# Margin notes on turning points: a star-shaped hole orbit

> **The line being annotated.** In a magnetic field the envelope of a Bloch state is a WKB function in $k$-space. Each simple turning point contributes a phase $\pm\pi/2$, with the sign set by the sense in which the orbit turns. For a scalar envelope on a smooth simple closed contour of area $S$ this gives $l^2S=2\pi(n+\tfrac12)$. For a smooth figure-of-eight the turning phases cancel.

## Note 1. Conventions that fix the signs

The field $B>0$ points along $+z$, towards the viewer. The electron has charge $-e$ with $e>0$, and $l^2=\hbar/(eB)$. With $\hbar\mathbf K=\mathbf p+e\mathbf A$,

$$[K_x,K_y]=-\frac{i}{l^2},\qquad \hbar l^2\dot k_x=-\frac{\partial E}{\partial k_y},\qquad \hbar l^2\dot k_y=+\frac{\partial E}{\partial k_x}.$$

If $E$ rises outwards, the second equation of motion gives $\dot k_y>0$ at the right-hand edge, so the orbit runs counterclockwise. If $E$ falls outwards, it runs clockwise. Set $\sigma=+1$ in the first case (electron orbit) and $\sigma=-1$ in the second (hole orbit).

## Note 2. The orbit in question

The surface band of Bi$_2$Te$_3$ is represented by the model

$$H=v(k_x\sigma_x+k_y\sigma_y)+\lambda k^3\cos3\theta\,\sigma_z ,$$

where the spin axes have been rotated about $z$ to bring the linear term to this form. The parameters are assumed: $v=$ 2.5 eV Å and $\lambda=$ 250 eV Å$^3$. Energies are counted from the Dirac point, and the Zeeman term is left out. The bands are

$$E_\pm=\pm\sqrt{v^2k^2+\lambda^2k^6\cos^23\theta}.$$

The Fermi energy is $E_F=-\varepsilon$ with $\varepsilon=$ 0.24 eV, on the lower band, and $B=$ 22 T. The energy falls outwards, so this is a hole orbit.

Use $k_0=\sqrt{v/\lambda}$, $E_*=vk_0$, $\epsilon=\varepsilon/E_*$ and $y=k^2/k_0^2$. The contour is

$$y+y^3\cos^23\theta=\epsilon^2,\qquad y=\frac{3\epsilon^2}{3+4\sinh^2(\alpha/3)},\quad \sinh\alpha=\tfrac{3\sqrt3}{2}\,\epsilon^2\cos3\theta .$$

Its tips, where $\cos3\theta=0$, lie at $k=\varepsilon/v=$ 0.0960 Å$^{-1}$. The compiled lattice constant $a=$ 4.386 Å (Xin Luo 2012) gives the hexagonal surface zone an inner radius $2\pi/(\sqrt3a)=$ 0.827 Å$^{-1}$. The contour therefore closes inside the first zone.

**Question.** How far above $E_F$ does the next Landau level lie?

## Note 3. An attempt that is wrong

**This attempt contains an error, and its answer is wrong.**

Follow the star once around. It is a simple closed curve, and

$$\text{the orbit runs counterclockwise.}\tag{A}$$

The action phase is then $-l^2\oint k_y\,dk_x=+l^2S$. The turning points add $-\pi$, and the spinor adds a Berry phase $\pi$. The loop phase is

$$\Phi_{\rm wrong}=l^2S-\pi+\pi=l^2S .$$

Levels occur where the loop phase is a multiple of $2\pi$. At $E_F$,

$$\nu=\frac{l^2S}{2\pi}= 11.28,$$

which has integer part $n=$ 11 and fractional part $f=$ 0.283. The loop phase grows with energy at the rate $T/\hbar$, where $T$ is the orbital period. It still has to grow by $2\pi(1-f)$, so with $\hbar\omega_c=2\pi\hbar/T=$ 13.9 meV the next level would lie at

$$\Delta E_{\rm wrong}=(1-f)\hbar\omega_c= 9.95\ \text{meV above }E_F .$$

## Note 4. The symptom

The attempt uses two statements that contradict each other. It says that $\Phi_{\rm wrong}=l^2S$, and it says that this phase grows with energy. On the lower band, raising the energy moves the contour towards the Dirac point and shrinks $S$. Hence $d\Phi_{\rm wrong}/dE<0$, which would require a negative period.

The answer also fails when it is put back. At the energy $E_F+\Delta E_{\rm wrong}$ the contour has $l^2S/2\pi=$ 10.57. The attempt's own condition asks for an integer there.

## Note 5. The faulty line

The faulty line is (A). The shape of a contour does not determine the direction of motion along it; the sign of $\partial E/\partial k$ does. By Note 1 the hole orbit runs clockwise.

The slip leaves no trace in the list of allowed areas. Reversing the path changes the sign of the whole loop phase, and if $\Phi$ is a multiple of $2\pi$, so is $-\Phi$. The slip appears once the loop phase is used as a function of energy, as it was in the last step of the attempt.

## Note 6. Mending it, first part: the phase at one turning point

Let $K_x$ act as multiplication by $k$. The commutator is satisfied by $K_y=(i/l^2)\,d/dk$. Away from turning points the envelope is a sum of branches

$$\left|\frac{\partial E}{\partial k_y}\right|^{-1/2}\exp\!\Big(-il^2\!\int^k k_y(k')\,dk'\Big).$$

A turning point is a place where the contour has a vertical tangent, so that $\partial E/\partial k_y=0$. Take one at $(k_*,k_{y*})$ where the contour bulges to the right. With $q=k_y-k_{y*}$, the leading terms are

$$E(\mathbf k)-E\simeq A(k-k_*)+Cq^2,\qquad A/C>0 .$$

After the factor $e^{-il^2k_{y*}k}$ is split off, $q$ becomes $(i/l^2)d/dk$, and the remaining factor $\varphi$ obeys

$$\varphi''=\kappa^3(k-k_*)\varphi,\qquad \kappa=\left(\frac{A\,l^4}{C}\right)^{1/3}.$$

The solution that decays on the forbidden side is $\mathrm{Ai}[\kappa(k-k_*)]$. Far inside the allowed side it is proportional to

$$\cos\!\left(\zeta-\tfrac{\pi}{4}\right)=\tfrac12e^{i\zeta}e^{-i\pi/4}+\tfrac12e^{-i\zeta}e^{+i\pi/4},\qquad \zeta=\tfrac23[\kappa(k_*-k)]^{3/2}.$$

The two terms must be assigned to the two branches. For $q>0$ the action phase measured from $k_*$ is $-l^2\int_{k_*}^{k}q\,dk'=+\zeta$. The upper branch therefore carries the constant $e^{-i\pi/4}$, and the lower branch carries $e^{+i\pi/4}$.

An orbit that passes upwards goes from the lower branch to the upper one and gains $-\pi/2$. An orbit that passes downwards gains $+\pi/2$. The mirror-image calculation for a bulge to the left exchanges the two signs. All four cases are contained in

$$\delta=\frac{\pi}{2}\,\mathrm{sgn}(\dot k_y\,\ddot k_x).$$

This is $-\pi/2$ where the direction of motion rotates counterclockwise and $+\pi/2$ where it rotates clockwise.

## Note 7. Mending it, second part: from one point to the whole curve

Let $w$ be the turning number, the net number of counterclockwise rotations of the tangent in one circuit. During each net rotation the tangent passes the vertical twice, so

$$\sum\delta=-\pi w .$$

By Hopf's theorem on smooth simple closed curves, $w=\sigma$.

For a figure-of-eight, take $(k_x,k_y)\propto(\sin t,\sin2t)$. Its vertical tangents are at the right and left ends, and both are passed downwards. The phases are $+\pi/2$ and $-\pi/2$, with sum zero. This count assumes that the motion goes straight through the crossing.

## Note 8. The star has more than two turning points

Put $P=y^2\cos^23\theta$. The contour equation gives $P(1+P)^2=\epsilon^4\cos^23\theta$, and its derivative along the contour gives

$$\frac{1}{k}\frac{dk}{d\theta}=\frac{3P\tan3\theta}{1+3P}.$$

A vertical tangent requires this to equal $\tan\theta$. The angles $\theta=0$ and $\theta=\pi$ satisfy the condition by symmetry. For the others set $m=2\cos2\theta-1$. Since $\tan3\theta/\tan\theta=1+2/m$, the condition becomes $P=m/6$. With $\cos^23\theta=m^2(m+3)/4$ the contour equation turns into

$$(6+m)^2=54\,\epsilon^4\,m(m+3),\qquad 0<m<1 .$$

The ratio $(6+m)^2/[m(m+3)]$ falls steadily from infinity to $49/4$ on this interval. There is one solution $m$ if $216\,\epsilon^4>49$, and none otherwise. Each solution stands for four angles, $\pm\theta_1$ and $\pi\pm\theta_1$.

Here $\epsilon=$ 0.960, which meets the condition, and $\theta_1=$ 25.4 degrees. The star has six vertical tangents: four outward bulges and two inward dents. On the clockwise hole orbit they give

$$\sum\delta=4\cdot\frac{\pi}{2}-2\cdot\frac{\pi}{2}=+\pi ,$$

in agreement with $-\pi w$ for $w=-1$. Assigning the same sign to all six would give $3\pi$, which agrees modulo $2\pi$ but is not the sum of the matched phases.

## Note 9. Choosing an axis on which the Airy regions stay apart

The matching in Note 6 presupposes that neighbouring turning points are separated by more than the Airy length $1/\kappa$. At a dent of this star $1/\kappa=$ 0.00776 Å$^{-1}$, whereas the dent and the adjacent bulges differ in $k_x$ by 0.00432 Å$^{-1}$. At this field the three points on one side cannot be matched one by one.

A change of representation removes the difficulty. The pair $K_1=K_y$, $K_2=-K_x$ has the same commutator as $K_x,K_y$, so Notes 6 and 7 apply with $K_1$ diagonal. The turning points are now the extrema of $k_y$. Two of them are the tips at $\theta=\pm\pi/2$.

To look for others, let $\phi=\theta-\pi/2$ and $c=\cos2\phi$. The condition for an extremum becomes

$$P=\frac{(2c+1)(c-1)}{6c}.$$

Because $P\ge0$ and the remaining tips are not extrema of $k_y$, a further solution needs $-\tfrac12<c<0$. Inserting $P$ into the contour equation gives

$$(1+P)^2=-3\epsilon^4c(1+2c)\le\tfrac38\epsilon^4 .$$

The left side is at least 1, so no further extremum exists for $\epsilon^4<8/3$. This holds here. The two remaining turning points are $2\varepsilon/v=$ 0.192 Å$^{-1}$ apart, and the Airy length at a tip is 0.0171 Å$^{-1}$. Their phases again add up to $+\pi$ on the clockwise orbit.

## Note 10. The spinor part

For a nondegenerate band of a matrix Hamiltonian, first-order WKB adds the Berry phase and a phase from the orbital moment.

In the lower band the spin points along the unit vector $\mathbf n$ with $n_z=-\lambda k^3\cos3\theta/\varepsilon$, and its azimuth advances by $2\pi$ in one circuit. Since $n_z(\theta+\pi)=-n_z(\theta)$, the solid angle is

$$\oint(1-n_z)\,d\theta=2\pi .$$

The Berry phase is half of this in size, so it equals $\pi$ modulo $2\pi$ for either direction of travel. The model at zero field is invariant under time reversal, which makes the orbital moment odd in $\mathbf k$. The orbit and the time spent on each element of it are even, so the moment phase integrates to zero.

## Note 11. The mended answer

For either orientation the loop phase along the motion is, modulo $2\pi$,

$$\Phi=\sigma(l^2S-\pi)+\pi .$$

The first bracket alone gives the scalar result $l^2S=2\pi(n+\tfrac12)$. With the Berry phase the condition becomes $l^2S=2\pi n$. Define $\gamma$ by writing the condition as $l^2S=2\pi(n+\gamma)$. The turning-point share of $\gamma$ is $\tfrac12$, and the total for this band is $0$ modulo 1.

The growth of $\Phi$ with energy follows from the equations of motion:

$$\frac{d\Phi}{dE}=-l^2\oint\frac{dk_x}{\partial E/\partial k_y}=\frac1\hbar\oint dt=\frac T\hbar>0 .$$

For the hole orbit $\sigma=-1$, so $\Phi=-l^2S$ modulo $2\pi$, and

$$\frac{\Phi}{2\pi}=-\nu=-n-f .$$

The next integer above this value is $-n$, at a distance $f$. To first order in the energy step,

$$\Delta E=f\,\hbar\omega_c,\qquad \hbar\omega_c=\frac{2\pi}{l^2|dS/dE|},\qquad \left|\frac{dS}{dE}\right|=\frac{k_0^2\,\epsilon}{E_*}\oint\frac{d\theta}{1+3P}.$$

The result is $\Delta E=$ 3.93 meV. At $E_F+\Delta E$ the contour has $l^2S/2\pi=$ 11.00, which restores the integer $n$ to the accuracy of the linear step.

The plot below shows $l^2S/2\pi$ against the energy above $E_F$ for $B=$ 22 T and $\varepsilon=$ 0.24 eV, with $v$ and $\lambda$ as in Note 2. The contour area shrinks as the energy rises, and the curve reaches the integer $n=$ 11 at the mended step. At the wrong step it has already fallen to 10.57, well away from an integer.

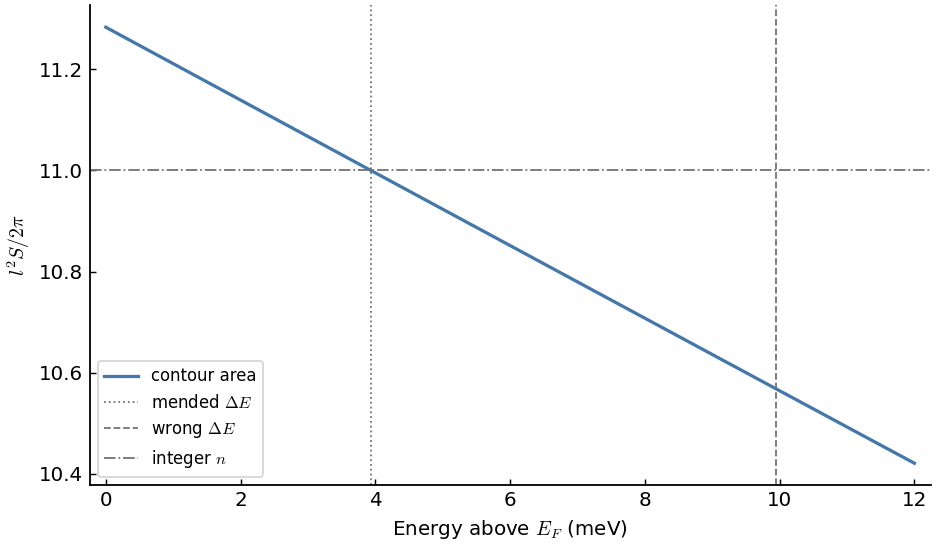

## Note 12. The size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Sense of the orbit | counterclockwise | clockwise |
| Action phase | $+l^2S$ | $-l^2S$ |
| Turning-point phase | $-\pi$ | $+\pi$ |
| Next level above $E_F$ | 9.95 meV | 3.93 meV |

The slip replaces $f$ by $1-f$. The error is

$$\Delta E_{\rm wrong}-\Delta E=(1-2f)\hbar\omega_c= 6.02\ \text{meV},$$

or 43.4 percent of the level spacing. It vanishes at $f=\tfrac12$ and changes sign there.

## Note 13. A check without WKB

From $[K_x,K_y]=-i/l^2$ it follows that $K_x-iK_y=\sqrt2\,b/l$ with $[b,b^\dagger]=1$. The model becomes

$$H=\frac{\sqrt2\,v}{l}\begin{pmatrix}0&b\\ b^\dagger&0\end{pmatrix}+\frac{\sqrt2\,\lambda}{l^3}\,(b^3+b^{\dagger3})\,\sigma_z .$$

Diagonalised numerically with 48 oscillator states for each spin component, it has its first eigenvalue above $E_F$ at a distance of 3.78 meV. This differs from the mended $\Delta E$ by less than one fifth of the level spacing, and it lies closer to the mended value than to the wrong one.